Dear colleague,

Your channelling counts determine a vibration amplitude and a dechannelling slope. The data, made for this exercise and rounded, are for 1 MeV protons along ⟨100⟩ of a model tungsten crystal at 300 K. I assume a body-centred cubic lattice with constant $a$ = 0.32 nm, so the inferred values are the model's. The depth windows exclude the surface peak. Aligned and random spectra have nominally equal beam charge, their ratio having a relative standard error $\eta$ = 2 %.

| Depth $z_i$ (nm) | Aligned counts $A_i$ | Random counts $R_i$ | $\chi_i=A_i/R_i$ (%) |
|---|---|---|---|
| 100 | 3610 | 1002000 | 0.360 |
| 200 | 4170 | 1011000 | 0.412 |
| 300 | 4660 | 1019000 | 0.457 |

**Yield.** The atomic density is $N=2/a^3$ and the spacing along a string is $d=a$. I replace each string's transverse area $1/(Nd)$ by a disc of area $\pi r_0^2$. I assume a parallel, aligned beam, a continuum potential $U(r)$ falling with distance $r$ from the string, conserved transverse energy, and statistical equilibrium.

A proton of mass $m$ entering at $r_{\rm in}$ has transverse energy $E_\perp=U(r_{\rm in})$ and stays at $r\ge r_{\rm in}$. Its probability density there is uniform, because

$$\int d^2p\;\delta\!\left(E_\perp-U-\frac{p^2}{2m}\right)=2\pi m$$

wherever $U<E_\perp$.

The atoms follow the Gaussian $\exp(-r^2/u_2^2)$, with $u_2^2=\langle x^2+y^2\rangle$, which I normalise on the disc. Treating backscattering as a contact event makes the yield the overlap of the two densities. With $s=r_{\rm in}^2/r_0^2$ and $\epsilon=u_2^2/r_0^2$, the yield relative to a uniform beam is

$$\Pi(s)=\frac{e^{-s/\epsilon}-e^{-1/\epsilon}}{(1-s)(1-e^{-1/\epsilon})}.$$

Entry points are uniform in $s$. For $\epsilon\ll1$, setting $s=\epsilon t$ and dropping exponentially small terms gives

$$\chi_{\min}=\int_0^1\Pi\,ds=\epsilon\int_0^\infty e^{-t}(1+\epsilon t+\dots)\,dt=\epsilon+\epsilon^2+O(\epsilon^3).$$

To leading order, therefore,

$$\boxed{\chi_{\min}=\pi Nd\,u_2^2},\qquad u_2=a\sqrt{\frac{\chi_{\min}}{2\pi}}.$$

The beam energy and the shape of $U$ have dropped out.

**Inversion.** I assume that dechannelling adds a term linear in depth, $\chi(z)=\chi_{\min}+bz$. For depths $z_1,2z_1,3z_1$, unweighted least squares gives

$$\chi_{\min}=\frac{4\chi_1+\chi_2-2\chi_3}{3},\qquad b=\frac{\chi_3-\chi_1}{2z_1}.$$

**Errors.** Taking the counts as independent Poisson variables gives, to first order, variances $\sigma_i^2=\chi_i^2(1/A_i+1/R_i)$. The charge error multiplies all three yields together, so it passes undiminished to both parameters:

$$\sigma_\chi^2=\frac{16\sigma_1^2+\sigma_2^2+4\sigma_3^2}{9}+\eta^2\chi_{\min}^2,\qquad \sigma_b^2=\frac{\sigma_1^2+\sigma_3^2}{4z_1^2}+\eta^2b^2.$$

At fixed $a$, the square root halves the relative error: $\sigma_u/u_2=\sigma_\chi/(2\chi_{\min})$. The results are

- $\chi_{\min}$ = (0.313 ± 0.011) %,
- $b$ = (0.049 ± 0.005) % per 100 nm,
- $u_2$ = (7.14 ± 0.13) pm.

The relative error of $u_2$ is 1.8 %; longer counting reduces it towards $\eta/2$. Keeping the $\epsilon^2$ term would lower $u_2$ by the fraction $\chi_{\min}/2$, or 0.16 %, less than a tenth of that error.

Depth $z$ runs along the horizontal axis of the plot, which shows your three yields, the fitted line, and its limits of one standard error from the counts and the charge error $\eta$ = 2 %. The line rises through dechannelling, so even the shallowest yield, 0.360 %, lies above $\chi_{\min}$. Only the extrapolation to $z=0$, where the line reaches 0.313 %, gives the yield that fixes $u_2$.

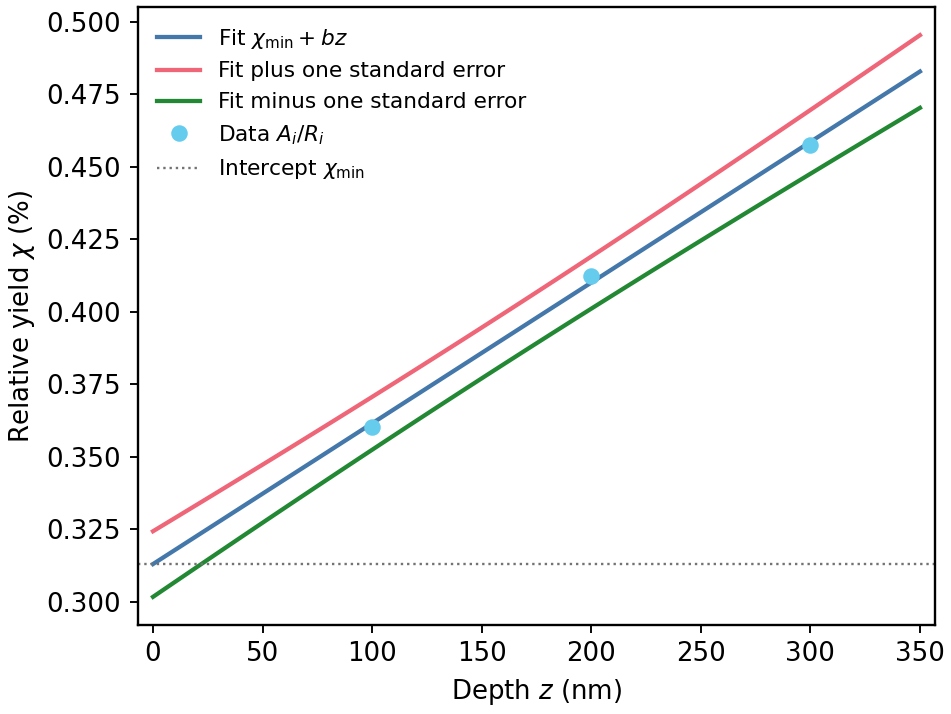

Finally, suppose a surface layer turns a fraction $f$ of the beam random. The intercept becomes $f+(1-f)\chi_{\min}$, and the inferred $u_2$ rises, to first order, by the fraction $f(1-\chi_{\min})/(2\chi_{\min})$. Already $f$ = 0.011 % shifts it by one standard error. The fit cannot separate $f$ from the vibrations, so unless you determine $f$ independently, read the inferred $u_2$ as an upper limit within this model.

Yours,
a colleague in theory